\section{Optimum pulse length for write-verify}

A write-verify cycle applies a write pulse of length $t$, reads the cell back, and repeats both steps until the read-back reports the wanted state. A short pulse makes each cycle quick but leaves many cells unswitched. A long pulse succeeds more often but spends more time in every cycle. The pulse length that minimises the mean time to success follows from the premises below.

\subsection{Premises and conventions}

\begin{enumerate}
\item The cell starts in the state opposite to the wanted one. A failed attempt leaves it in that initial state, so each attempt starts under the same conditions. The outcomes of different attempts are independent.
\item One attempt with a pulse of length $t$ fails with probability
\begin{equation}
q(t)=\begin{cases}1, & t\le t_0,\\[2pt] e^{-(t-t_0)/\tau}, & t>t_0,\end{cases}
\label{eq:fail}
\end{equation}
where $t_0\ge 0$ is an incubation time and $\tau>0$ is the decay time of the failure probability. The incubation time recurs in every attempt.
\item Each pulse, including the last, is followed by a verification of fixed duration $t_v\ge 0$. Verification reports the state without error and does not change it.
\item All pulses have the same length, and a cycle contains no time other than $t$ and $t_v$. The sum $t_0+t_v$ is positive.
\end{enumerate}

For $t\le t_0$ no attempt succeeds, so the search for a minimum is confined to $t>t_0$. Two dimensionless quantities describe the problem there:
\begin{equation}
x=\frac{t-t_0}{\tau}>0,\qquad a=\frac{t_0+t_v}{\tau}>0 .
\label{eq:defs}
\end{equation}
The first is the useful part of the pulse and the second is the overhead of a cycle, both in units of $\tau$. The failure probability becomes $q=e^{-x}$, and the duration of one cycle is
\begin{equation}
t+t_v=t_0+\tau x+t_v=\tau(a+x).
\label{eq:cycle}
\end{equation}

\subsection{Mean time to success}

Let $N$ be the number of the first successful attempt when the number of attempts is unlimited. The event $N>n$ means that the first $n$ attempts have all failed. By independence its probability is $q^n$. The mean of a positive integer variable is the sum of these tail probabilities, because an outcome $N=m$ is counted once for each of $n=0,1,\dots,m-1$. Hence
\begin{equation}
\langle N\rangle=\sum_{n=0}^{\infty}P(N>n)=\sum_{n=0}^{\infty}q^n=\frac{1}{1-q},
\label{eq:meanN}
\end{equation}
where the geometric series converges since $0<q<1$. Every attempt costs the same time, given by \eqref{eq:cycle}, so the mean time to success is
\begin{equation}
T(x)=\tau\,\frac{a+x}{1-e^{-x}} .
\label{eq:T}
\end{equation}

\subsection{Condition for the minimum}

The quotient rule applied to \eqref{eq:T} gives
\begin{align}
\frac{1}{\tau}\frac{dT}{dx}
&=\frac{(1-e^{-x})-(a+x)e^{-x}}{(1-e^{-x})^2}\nonumber\\
&=\frac{e^{-x}}{(1-e^{-x})^2}\,\bigl(e^{x}-1-x-a\bigr).
\label{eq:dT}
\end{align}
The prefactor is positive, so the sign of the slope is the sign of $h(x)-a$, with
\begin{equation}
h(x)=e^x-1-x .
\end{equation}
This function satisfies $h(0)=0$ and $h'(x)=e^x-1>0$ for $x>0$, and it grows without bound. It therefore takes the positive value $a$ at exactly one point $x_*$. The slope of $T$ is negative for $x<x_*$ and positive for $x>x_*$, so $x_*$ is the global minimum on $x>0$. The optimum pulse obeys
\begin{equation}
\boxed{\,e^{x_*}-1-x_*=\frac{t_0+t_v}{\tau},\qquad t_*=t_0+\tau x_*\,}
\label{eq:opt}
\end{equation}

The minimum value takes a simple form. Equation \eqref{eq:opt} gives $a+x_*=e^{x_*}-1$, and insertion into \eqref{eq:T} yields
\begin{equation}
T_*=\tau\,\frac{e^{x_*}-1}{1-e^{-x_*}}=\tau e^{x_*}.
\label{eq:Tmin}
\end{equation}
With $q_*=e^{-x_*}$ this reads $q_*=\tau/T_*$: at the optimum, the failure probability of one attempt is the ratio of the decay time to the mean time to success.

\subsection{Solving for the optimum}

Equation \eqref{eq:opt} can be written as the fixed-point condition $x=\ln(1+a+x)$, which suggests the iteration
\begin{equation}
x_{n+1}=\ln(1+a+x_n),\qquad x_0=0 .
\label{eq:iter}
\end{equation}
The right-hand side increases with $x_n$, so $x_n<x_*$ implies $x_{n+1}<x_*$. All iterates thus lie below the root. The derivative of the right-hand side is $1/(1+a+x)$, which is at most $1/(1+a)$ for $x\ge0$. The mean value theorem then gives
\begin{equation}
x_*-x_{n+1}\le\frac{x_*-x_n}{1+a},
\label{eq:contract}
\end{equation}
and the iteration converges. Writing $x_*-x_n=(x_*-x_{n+1})+(x_{n+1}-x_n)$ in \eqref{eq:contract} and collecting terms gives an error bound that does not contain the unknown root on its right-hand side:
\begin{equation}
0<x_*-x_{n+1}\le\frac{x_{n+1}-x_n}{a}.
\label{eq:bound}
\end{equation}

\subsection{Effect of overhead and of a mistimed pulse}

Differentiating $a=e^{x_*}-1-x_*$ gives $da=(e^{x_*}-1)\,dx_*$. A larger overhead therefore calls for a longer useful pulse. At fixed $\tau$ and $t_0$, $dt_v=\tau\,da$, and \eqref{eq:Tmin} leads to
\begin{equation}
\frac{dT_*}{dt_v}=e^{x_*}\frac{dx_*}{da}
=\frac{e^{x_*}}{e^{x_*}-1}=\frac{1}{1-q_*}.
\label{eq:sens}
\end{equation}
By \eqref{eq:meanN} this is the mean number of attempts. A small increase of the verification time enters the minimum mean time once per attempt, while the accompanying shift of the optimum pulse has no first-order effect.

Now let the pulse differ from $t_*$ by $\tau\delta$, with $\delta>-x_*$. Since $a+x_*+\delta=e^{x_*}-1+\delta$, equations \eqref{eq:T} and \eqref{eq:Tmin} give
\begin{equation}
\frac{T(x_*+\delta)}{T_*}-1
=\frac{1-q_*+q_*\delta}{1-q_*e^{-\delta}}-1
=\frac{q_*\,(e^{-\delta}-1+\delta)}{1-q_*e^{-\delta}} .
\label{eq:excess}
\end{equation}
Compare a pulse that is too short by $\tau d$ with one that is too long by $\tau d$, where $0<d<x_*$. The bracket in the numerator is $e^{d}-1-d$ for the short pulse and $e^{-d}-1+d$ for the long one. Their difference is $2(\sinh d-d)>0$. The denominator is $1-q_*e^{d}$ for the short pulse, which is positive and smaller than the value $1-q_*e^{-d}$ for the long pulse. The short pulse thus has the larger numerator and the smaller denominator, and an error towards short pulses costs more mean time than an equal error towards long ones.

\subsection{A limit on the number of attempts}

Let the controller stop after at most $k$ attempts. The residual error is the probability that the cell is then still in the initial state. This requires $k$ independent failures, so
\begin{equation}
\boxed{\,\varepsilon_k=q^k=e^{-kx}\,}
\label{eq:resid}
\end{equation}
A required residual error $\varepsilon<1$ is met when $kx\ge\ln(1/\varepsilon)$. The smallest sufficient limit is
\begin{equation}
k=\left\lceil\frac{\ln(1/\varepsilon)}{x}\right\rceil ,
\label{eq:k}
\end{equation}
where the brackets denote rounding up to an integer.

The number of attempts made is now the smaller of $N$ and $k$. It exceeds $n$ with probability $q^n$ for $n<k$ and with probability zero for $n\ge k$. The mean duration of the limited procedure is therefore
\begin{equation}
D_k=\tau(a+x)\sum_{n=0}^{k-1}q^n
=\tau(a+x)\frac{1-q^k}{1-q}=T(x)\,(1-\varepsilon_k).
\label{eq:Dk}
\end{equation}
The duration alone is no measure of merit: for $k=1$ it equals $\tau(a+x)$, which falls as $x\to0$ while the probability of success vanishes. A suitable measure is the time spent per successful write. Over many independent writes, the law of large numbers makes this time tend to the mean duration divided by the success probability,
\begin{equation}
\frac{D_k}{1-\varepsilon_k}=T(x).
\label{eq:per}
\end{equation}
This is the function already minimised. With this measure the optimum \eqref{eq:opt} holds for every $k$.

A single long pulse offers a comparison. To reach the residual error $e^{-kx_*}$ in one attempt, the useful pulse must be $kx_*$, and one cycle lasts $\tau(a+kx_*)$. For $k>1$ the point $kx_*$ differs from the unique minimum, so $T_*<T(kx_*)$. Multiplication by $1-\varepsilon_k$ gives
\begin{equation}
D_k=T_*(1-\varepsilon_k)<\tau(a+kx_*).
\label{eq:single}
\end{equation}
The repeated procedure is faster on average at equal residual error. Its longest duration is $k\tau(a+x_*)$, which exceeds that of the single long cycle by $(k-1)\tau a=(k-1)(t_0+t_v)$. The gain in the mean is paid for by a longer worst case.

\subsection{Numerical illustration}

Consider a model perpendicular CoFeB cell with an assumed incubation time $t_0$ of 3 ns, an assumed decay time $\tau$ of 1 ns and an assumed verification time $t_v$ of 5 ns. The results belong to this model. The overhead parameter is $a=(t_0+t_v)/\tau$, which equals 8.

The iteration \eqref{eq:iter} gives in succession 2.1972, 2.4157, 2.4350 and 2.4367. By \eqref{eq:bound} the last iterate lies below the root by at most 2.1 × 10⁻⁴. The root itself is $x_*=$ 2.437. The optimum pulse length is $t_*=$ 5.44 ns, and one cycle lasts 10.4 ns. An attempt fails with probability $q_*=$ 0.0874, the mean number of attempts is 1.10, and the mean time to success is $T_*=$ 11.4 ns.

The table compares this pulse with pulses shorter and longer by one decay time $\tau$.

\begin{center}
\begin{tabular}{lccc}
\hline
Pulse & Length (ns) & Failure probability & Mean time (ns)\\
\hline
$t_*-\tau$ & 4.44 & 0.238 & 12.38\\
$t_*$ & 5.44 & 0.0874 & 11.44\\
$t_*+\tau$ & 6.44 & 0.0322 & 11.82\\
\hline
\end{tabular}
\end{center}

Both neighbours need more mean time than the optimum, and the short pulse needs more than the long one, in agreement with \eqref{eq:excess}.

The mean time to success climbs steeply when the pulse is shorter than $t_*$ and only gradually when it is longer, as the figure shows for $t_0=$ 3 ns, $\tau=$ 1 ns and $t_v=$ 5 ns. The duration $t+t_v$ of one cycle is drawn for comparison. The two curves approach each other at long pulses, where the first attempt almost always succeeds.

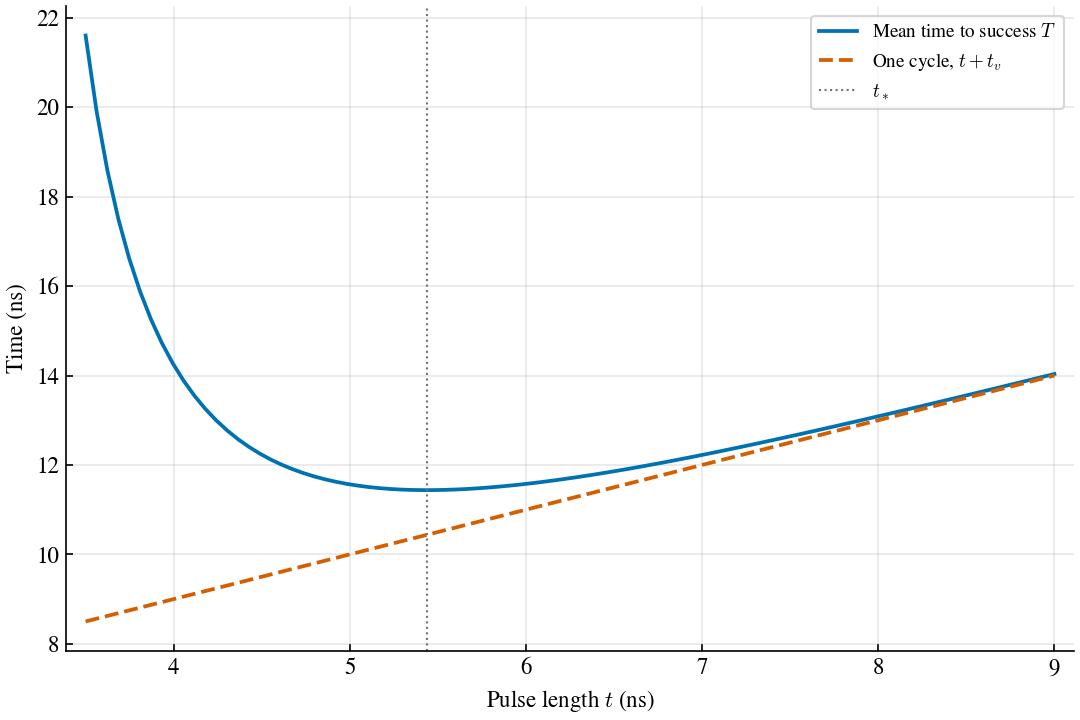

Let the required residual error be 10⁻⁶. Equation \eqref{eq:k} gives a limit of $k=$ 6 attempts, for which the residual error is 4.47 × 10⁻⁷. The mean duration of the limited procedure is 11.4 ns and its longest duration is 62.6 ns. A single cycle with the same residual error lasts 22.6 ns. The repeated procedure therefore has the shorter mean duration and the longer worst case.